\section*{Conventions and premises}

I use SI units and complex amplitudes: a physical field is the real part of its amplitude times $e^{-i\omega t}$. The monolayer lies at $z=0$ in a lossless, nonmagnetic medium of real refractive index $n$. Light arrives at normal incidence from $z<0$, polarised along $x$, with wave number $q=n\omega/c$. I treat the layer as infinitely thin and keep one exciton resonance at $\omega_0$, with $\delta=\omega_0-\omega$. The rates $\Gamma_0$ (radiative) and $\Gamma$ (nonradiative) are decay rates of amplitudes, so populations decay at twice these rates. I include no pure dephasing: $\Gamma$ describes loss of excitons into channels other than light.

\section*{Problem 1. The field of a polarised sheet}

A sheet carries the dipole moment per area $P$ along $x$. Find the field it radiates and the power it sends out per area.

\subsection*{Solution}

Maxwell's equations give
\begin{equation}
\frac{d^2E}{dz^2}+q^2E=-\mu_0\omega^2P\,\delta(z)=-\frac{q^2}{\varepsilon_0n^2}\,P\,\delta(z),
\label{wave}
\end{equation}
where the second form uses $q^2=n^2\omega^2\mu_0\varepsilon_0$. On both sides the radiated wave must run away from the sheet, and $E$ is continuous at $z=0$. I therefore write it as $s\,e^{iq|z|}$. Integrating \eqref{wave} across the sheet fixes the jump of the slope:
\begin{equation}
2iq\,s=-\frac{q^2}{\varepsilon_0n^2}P
\quad\Longrightarrow\quad
s=\frac{iq}{2\varepsilon_0n^2}\,P .
\label{source}
\end{equation}
A plane wave of amplitude $s$ carries the mean flux $\tfrac12 n\varepsilon_0c|s|^2$. The two waves together remove the power per area
\begin{equation}
S=n\varepsilon_0c\,|s|^2=\frac{c\,q^2}{4\varepsilon_0n^3}\,|P|^2 .
\label{power}
\end{equation}

\section*{Problem 2. The dipole strength of the exciton}

Near the valleys $K$ and $K'$, labelled $\tau=\pm1$, I model the layer by one spin-conserving pair of bands per valley,
\begin{equation}
H=aw\,(\tau k_x\sigma_x+k_y\sigma_y)+\tfrac12E_g\,\sigma_z ,
\label{dirac}
\end{equation}
with lattice constant $a$, hopping energy $w$ and gap $E_g$. The electron--hole envelope of the exciton is $\varphi(\mathbf r)$, normalised to 1 in the plane. Find the linear response $P/E$, where $E$ is the total field at the sheet.

\subsection*{Solution}

At $\mathbf k=0$ the conduction state is $(1,0)$ and the valence state is $(0,1)$. The velocity operator $\hbar^{-1}\partial H/\partial k_x$ has the matrix element $\tau aw/\hbar$ between them. Since velocity is also $(i/\hbar)[H,x]$, the same element has magnitude $E_g|x_{cv}|/\hbar$. Hence
\begin{equation}
|x_{cv}|=\ell,\qquad \ell=\frac{aw}{E_g}.
\label{ell}
\end{equation}

I use this band-edge value for all wave vectors in the exciton. In a layer of area $\mathcal A$, the exciton superposes pair states with amplitudes $\varphi_{\mathbf k}$, and $\sum_{\mathbf k}\varphi_{\mathbf k}=\sqrt{\mathcal A}\,\varphi(0)$. The dipole element $M$ between the ground state and one valley's exciton thus obeys
\begin{equation}
|M|^2=\mathcal A\,e^2\ell^2|\varphi(0)|^2 .
\end{equation}

For weak excitation, and with the nonresonant term dropped, the exciton amplitude $C(t)$ follows
\begin{equation}
i\hbar\,\dot C=\hbar(\omega_0-i\Gamma)C-\tfrac12ME\,e^{-i\omega t}.
\end{equation}
Its steady solution is
\begin{equation}
C=\frac{ME}{2\hbar(\delta-i\Gamma)}\,e^{-i\omega t}.
\end{equation}
One valley contributes $2M^*C/\mathcal A$ to the dipole moment per area, with the time factor removed. The two valleys contribute equally along $x$. Along $y$ the velocity element is $-iaw/\hbar$ in both valleys, so the cross response to a field along $x$ changes sign with $\tau$ and cancels in the sum. I obtain
\begin{equation}
P=\frac{D^2}{\hbar}\,\frac{E}{\delta-i\Gamma},
\qquad D^2=2e^2\ell^2|\varphi(0)|^2 .
\label{response}
\end{equation}
Here $D^2$ is a squared dipole moment per area. The number of excitons per area, summed over both valleys, is
\begin{equation}
N=\frac{2|C|^2}{\mathcal A}=\frac{|P|^2}{4D^2}.
\label{number}
\end{equation}

\section*{Problem 3. Why the 2s state is weak}

Let the electron and hole attract as $1/r$ in the plane. I write their relative motion as
\begin{equation}
-B\left(\nabla^2+\frac{1}{b\,r}\right)\varphi=\mathcal E\,\varphi ,
\label{schr}
\end{equation}
where the length $b$ sets the strength of the attraction. Find $B$ for the bands of Problem 2, and compare the contact densities $|\varphi(0)|^2$ of the 1s and 2s states.

\subsection*{Solution}

The bands of \eqref{dirac} lie at $\pm\sqrt{E_g^2/4+a^2w^2k^2}$. To second order in $k$, a vertical pair costs
\begin{equation}
E_g+\frac{2a^2w^2}{E_g}k^2
\quad\Longrightarrow\quad
B=\frac{2a^2w^2}{E_g}=2\ell^2E_g .
\label{kinetic}
\end{equation}

For the 1s state I try $e^{-r/b}$. The radial Laplacian gives $\varphi''+\varphi'/r=(1/b^2-1/(br))\varphi$, so \eqref{schr} holds with $\mathcal E=-B/b^2$. For the 2s state I try $(1-\alpha r)e^{-\kappa r}$ with $\mathcal E=-B\kappa^2$. Matching the terms in $1/r$ requires $\alpha+\kappa=1/b$, and matching the constants requires $3\kappa=1/b$. This gives
\begin{equation}
\varphi_{2s}=\varphi_{2s}(0)\left(1-\frac{2r}{3b}\right)e^{-r/(3b)},
\qquad \mathcal E_{2s}=-\frac{B}{9b^2}.
\label{twos}
\end{equation}

The normalisation integrals are
\begin{equation}
\int_0^\infty2\pi r\,e^{-2r/b}dr=\frac{\pi b^2}{2},
\qquad
\int_0^\infty2\pi r\left(1-\frac{2r}{3b}\right)^2e^{-2r/(3b)}dr=\frac{27\pi b^2}{2}.
\end{equation}
Their inverses are the contact densities:
\begin{equation}
|\varphi_{1s}(0)|^2=\frac{2}{\pi b^2},
\qquad
|\varphi_{2s}(0)|^2=\frac{2}{27\pi b^2}.
\label{contact}
\end{equation}
By \eqref{response}, $D^2$ of the 2s exciton is $1/27$ of that of the 1s exciton. The wider envelope puts electron and hole at the same place less often, and this lowers the optical strength.

\section*{Problem 4. Reflection, transmission and lifetime}

Combine the radiated field with the exciton response. Find the amplitudes $r$ and $t$ of the sheet, and the radiative lifetime.

\subsection*{Solution}

I set the incident amplitude to 1. The exciton responds to the total field $E(0)=1+s$, which includes the field that it radiates itself. Equations \eqref{source} and \eqref{response} give
\begin{equation}
s=\frac{i\Gamma_0}{\delta-i\Gamma}\,E(0),
\qquad
\hbar\Gamma_0=\frac{qD^2}{2\varepsilon_0n^2}.
\label{gamma0}
\end{equation}
In Gaussian units, with $\varepsilon=n^2$, the second relation reads $\hbar\Gamma_0=2\pi qD^2/\varepsilon$. From here on I hold $q$ at its resonance value $n\omega_0/c$ across the line, so $\Gamma_0$ is a constant.

The wave radiated backwards is the reflected wave, so $r=s$. Forwards it adds to the incident wave. Solving for $s$ yields
\begin{equation}
r=\frac{i\Gamma_0}{\omega_0-\omega-i(\Gamma_0+\Gamma)},
\qquad t=1+r=\frac{\delta-i\Gamma}{\delta-i(\Gamma_0+\Gamma)} .
\label{rt}
\end{equation}
The pole lies at $\omega=\omega_0-i(\Gamma_0+\Gamma)$. After the incident light ends, $P$ decays as $e^{-(\Gamma_0+\Gamma)t'}$ with time $t'$, and the population decays as the square of this factor. With $\Gamma=0$ the lifetime is
\begin{equation}
\tau_{\rm rad}=\frac{1}{2\Gamma_0}.
\label{life}
\end{equation}

An energy count confirms the factor 2. The excitons store $\hbar\omega_0N$ per area, with $N$ from \eqref{number}, and radiate the power $S$ of \eqref{power}. The population therefore decays at the rate
\begin{equation}
\frac{S}{\hbar\omega_0N}=\frac{c\,q^2D^2}{\varepsilon_0n^3\hbar\omega_0}=\frac{qD^2}{\varepsilon_0n^2\hbar}=2\Gamma_0 .
\end{equation}

Inserting \eqref{response} into \eqref{gamma0}, with the fine-structure constant $\alpha_{\rm f}=e^2/(4\pi\varepsilon_0\hbar c)$, I find
\begin{equation}
\Gamma_0=\frac{4\pi\alpha_{\rm f}}{n}\,\omega_0\,\ell^2|\varphi(0)|^2 .
\label{alpha}
\end{equation}

\section*{Problem 5. The absorption bound of one half}

Find the reflectance, transmittance and absorbance. Which nonradiative rate gives the highest peak absorbance, and does the bound depend on the shape of the resonance?

\subsection*{Solution}

Squaring \eqref{rt} gives
\begin{equation}
|r|^2=\frac{\Gamma_0^2}{\delta^2+(\Gamma_0+\Gamma)^2},
\qquad
|t|^2=\frac{\delta^2+\Gamma^2}{\delta^2+(\Gamma_0+\Gamma)^2}.
\end{equation}
The same medium lies on both sides, so these squares are the reflected and transmitted shares of the flux. The remainder is absorbed:
\begin{equation}
A=1-|r|^2-|t|^2=\frac{2\Gamma_0\Gamma}{\delta^2+(\Gamma_0+\Gamma)^2}.
\label{absorb}
\end{equation}
Its full width at half maximum is $2(\Gamma_0+\Gamma)$, which tends to the radiative linewidth $2\Gamma_0$ as $\Gamma\to0$. At resonance
\begin{equation}
A_{\rm pk}=\frac{2\Gamma_0\Gamma}{(\Gamma_0+\Gamma)^2}
=\frac12-\frac12\left(\frac{\Gamma_0-\Gamma}{\Gamma_0+\Gamma}\right)^2\le\frac12 ,
\label{peak}
\end{equation}
with equality at $\Gamma=\Gamma_0$. There a quarter of the flux is reflected and a quarter is transmitted.

The bound needs no Lorentzian. From $t=1+r$ alone,
\begin{equation}
1-|r|^2-|1+r|^2=\frac12-2\left|r+\frac12\right|^2 .
\end{equation}
Every thin sheet with a continuous field, lit from one side in a uniform medium, therefore absorbs at most half the light.

The area under the line also follows from \eqref{absorb}. With constant rates and the integral taken over all detunings,
\begin{equation}
\int_{-\infty}^{\infty}A\,d\omega=\frac{2\pi\Gamma_0\Gamma}{\Gamma_0+\Gamma}.
\label{area}
\end{equation}
For $\Gamma_0/\Gamma\to0$ this tends to $2\pi\Gamma_0$, so the area then measures the radiative rate and no longer depends on $\Gamma$.

\section*{Problem 6. A mirror behind the sheet}

I place a mirror at $z=d$, with amplitude reflection coefficient $r_m$ and $|r_m|\le1$. The medium of index $n$ fills the gap. The mirror changes the light field but leaves $D^2$, $\omega_0$ and $\Gamma$ of the exciton as they were. Find the new radiative rate and the highest absorption in the sheet.

\subsection*{Solution}

A wave that leaves the sheet towards the mirror returns multiplied by
\begin{equation}
\rho=r_m e^{2iqd},
\end{equation}
which I hold at its value on resonance. Both the incident wave and the sheet's own forward wave return, so
\begin{equation}
E(0)=(1+\rho)(1+s).
\end{equation}
With $s=i\Gamma_0E(0)/(\delta-i\Gamma)$ from \eqref{gamma0}, this gives
\begin{equation}
s=\frac{i\Gamma_0(1+\rho)}{\delta-i\Gamma-i\Gamma_0(1+\rho)} .
\label{smirror}
\end{equation}
The real and imaginary parts of the denominator contain
\begin{equation}
\Gamma_m=\Gamma_0\,{\rm Re}\left[1+r_me^{2iqd}\right],
\qquad
\delta_m=\delta+\Gamma_0\,{\rm Im}\,\rho .
\label{gm}
\end{equation}
The mirror thus replaces $\Gamma_0$ by $\Gamma_m$ in the decay and moves the resonance by $\Gamma_0\,{\rm Im}\,\rho$.

For the absorption I balance the flux at the sheet. The right-going amplitude behind it is $u=1+s$, and the left-going amplitude in front of it is $\rho u+s$. The sheet keeps
\begin{equation}
A_s=1+|\rho u|^2-|u|^2-|\rho u+s|^2=-2\,{\rm Re}\left[s^*E(0)\right],
\end{equation}
where I used $1=|u-s|^2$. Inserting $s$ and $E(0)$ gives
\begin{equation}
A_s=\frac{2\Gamma_0\Gamma\,|1+\rho|^2}{\delta_m^2+(\Gamma+\Gamma_m)^2}.
\label{asheet}
\end{equation}
For $\rho=0$ this returns \eqref{absorb}. If $\Gamma_m>0$, the peak is highest at $\Gamma=\Gamma_m$, where
\begin{equation}
A_s=\frac{|1+\rho|^2}{2(1+{\rm Re}\,\rho)}
=1-\frac{1-|\rho|^2}{2(1+{\rm Re}\,\rho)}\le\frac{1+|r_m|}{2}.
\label{mirrorbound}
\end{equation}
The last step sets ${\rm Re}\,\rho$ to its largest value $|r_m|$. Full absorption in the sheet therefore requires $|r_m|=1$.

For such a mirror $|1+\rho|^2=2(1+{\rm Re}\,\rho)$, and
\begin{equation}
A_s=\frac{4\Gamma\Gamma_m}{\delta_m^2+(\Gamma+\Gamma_m)^2},
\qquad 0\le\Gamma_m\le2\Gamma_0 .
\label{perfect}
\end{equation}
On the shifted resonance it equals 1 when $\Gamma_m=\Gamma$. A suitable distance exists for every loss rate with $0<\Gamma\le2\Gamma_0$. If $\Gamma>2\Gamma_0$, then $A_s$ at $\delta_m=0$ grows with $\Gamma_m$ over the whole accessible range, and the best choice is $\Gamma_m=2\Gamma_0$.

\section*{Problem 7. The 2s exciton of a MoS$_2$ monolayer model}

Apply the chain to a MoS$_2$ monolayer. Find the radiative width and lifetime of the 2s exciton, its peak absorbance for a broad and a narrow line, and the effect of a mirror with $r_m=-1$.

\subsection*{Solution}

\textbf{Input.} I take $a=3.16$~\AA{} from the 2H bulk crystal at 300~K (compiled value, arXiv:1605.07067) and assume that the monolayer keeps it. The other parameters are assumed: $w=1.1$~eV, $E_g=2.1$~eV, $b=1$~nm and $n=2$. For the nonradiative half-width $\hbar\Gamma$ I assume two cases, 1~meV (broad) and 0.05~meV (narrow). The results below belong to this model.

\textbf{Energy and dipole.} Equation \eqref{ell} gives $\ell=0.166$~nm. Equations \eqref{kinetic} and \eqref{twos} place the 2s exciton at
\begin{equation}
\hbar\omega_0=E_g-\frac{2\ell^2E_g}{9b^2}=2.087\ \text{eV}.
\end{equation}

\textbf{Radiative width.} With the contact density \eqref{contact}, equation \eqref{alpha} becomes
\begin{equation}
\hbar\Gamma_0=\frac{8\alpha_{\rm f}}{27\,n}\,\frac{\ell^2}{b^2}\,\hbar\omega_0=0.0618\ \text{meV}.
\label{final}
\end{equation}
The radiative linewidth is $2\hbar\Gamma_0=0.124$~meV, and the radiative lifetime is $1/(2\Gamma_0)=5.32$~ps. For the 1s exciton of the same model, at $E_g-2\ell^2E_g/b^2=1.985$~eV, I obtain $\hbar\Gamma_0=1.59$~meV. The ratio of the 1s to the 2s rate is 25.7. It differs from 27 because $\Gamma_0$ also contains the transition frequency.

\textbf{Without a mirror.} Equations \eqref{rt} and \eqref{peak} give these values at resonance:

\begin{center}
\begin{tabular}{lccc}
line & reflectance & transmittance & absorbance\\
\hline
broad & 0.00339 & 0.887 & 0.110\\
narrow & 0.306 & 0.200 & 0.494
\end{tabular}
\end{center}

The narrow line has the higher absorbance because its $\Gamma$ lies closer to $\Gamma_0$ on a logarithmic scale: $A_{\rm pk}$ depends on the ratio $\Gamma/\Gamma_0$ alone, is unchanged when this ratio is inverted, and falls as the ratio moves away from 1. By \eqref{area}, the area under the broad line on an energy axis is 0.366~meV.

\textbf{With a mirror, broad line.} For $r_m=-1$, equation \eqref{gm} reads
\begin{equation}
\Gamma_m=\Gamma_0\left[1-\cos(2qd)\right]=2\Gamma_0\sin^2(qd).
\label{sine}
\end{equation}
Here $\Gamma>2\Gamma_0$, so full absorption is out of reach. The best distance is $d=\pi/(2q)=74.3$~nm, where $\Gamma_m=2\Gamma_0$, and
\begin{equation}
A_s=\frac{8\Gamma\Gamma_0}{(\Gamma+2\Gamma_0)^2}=0.392.
\end{equation}
This exceeds the value without a mirror by a factor 3.57. The factor equals $4(\Gamma+\Gamma_0)^2/(\Gamma+2\Gamma_0)^2$ and tends to 4 for $\Gamma_0/\Gamma\to0$: constructive interference doubles the field at the sheet.

\textbf{With a mirror, narrow line.} Now $\Gamma<2\Gamma_0$. At the distance $\pi/(2q)$ the sheet radiates faster than it loses excitons, and it absorbs the share 0.820. I match the rates by setting $\Gamma_m=\Gamma$ in \eqref{sine}:
\begin{equation}
d=\frac1q\arcsin\sqrt{\frac{\Gamma}{2\Gamma_0}}=32.6\ \text{nm}.
\end{equation}
The resonance shifts by $-\hbar\Gamma_0\sin(2qd)=-0.0607$~meV. At the shifted frequency $A_s=1$, so the weak 2s exciton absorbs all the incident light in this model. The condition $\Gamma\le2\Gamma_0$ shows what its small dipole strength demands: the nonradiative half-width $\hbar\Gamma$ must not exceed $2\hbar\Gamma_0=0.124$~meV.

Matching the rates through the mirror distance, with $\Gamma_m$ from \eqref{sine}, is illustrated by the plot of $A_s$ from \eqref{perfect} at $\delta_m=0$ against $d$, for $r_m=-1$, $\hbar\Gamma_0=0.0618$~meV and $\hbar\Gamma=0.05$~meV (narrow) or 1~meV (broad). The narrow line reaches full absorption at two distances, one on each side of $d=\pi/(2q)$, and dips to 0.820 between them. The broad line never matches the rates and has its single maximum, 0.392, at $d=\pi/(2q)$.

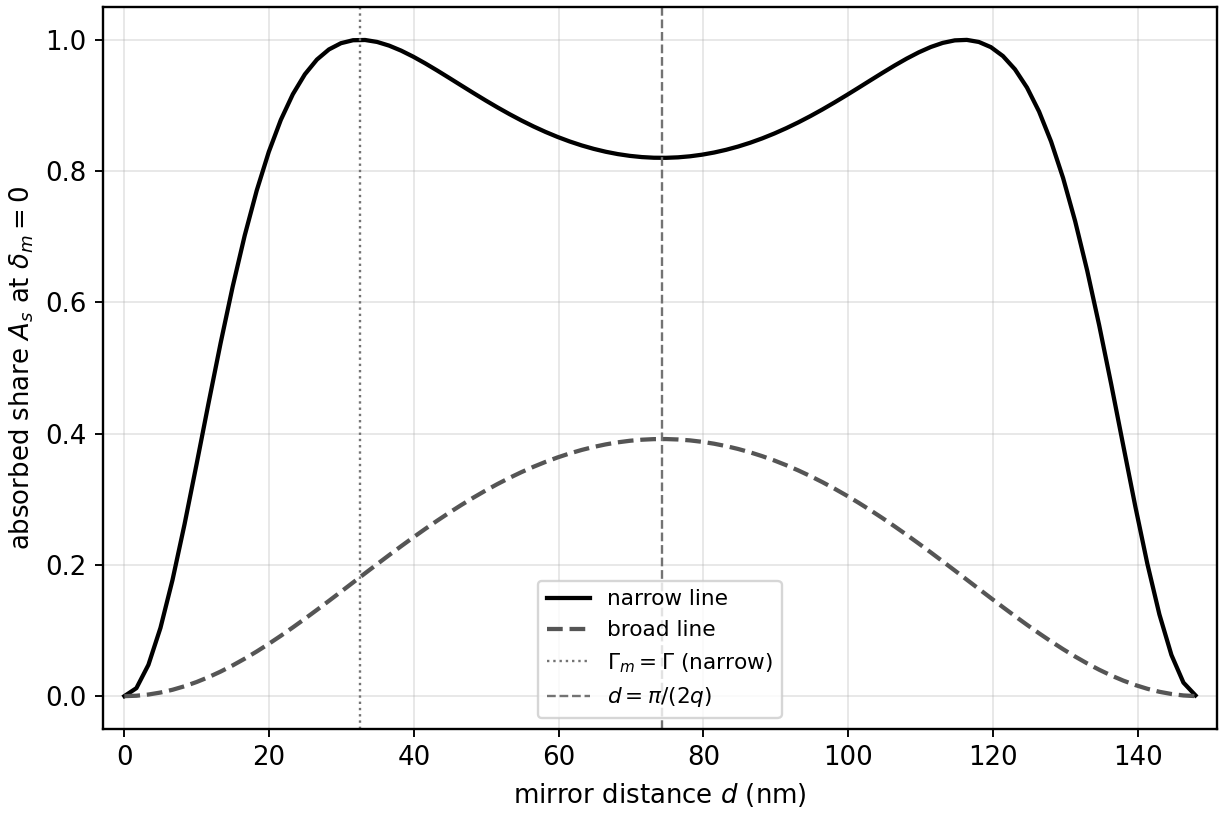

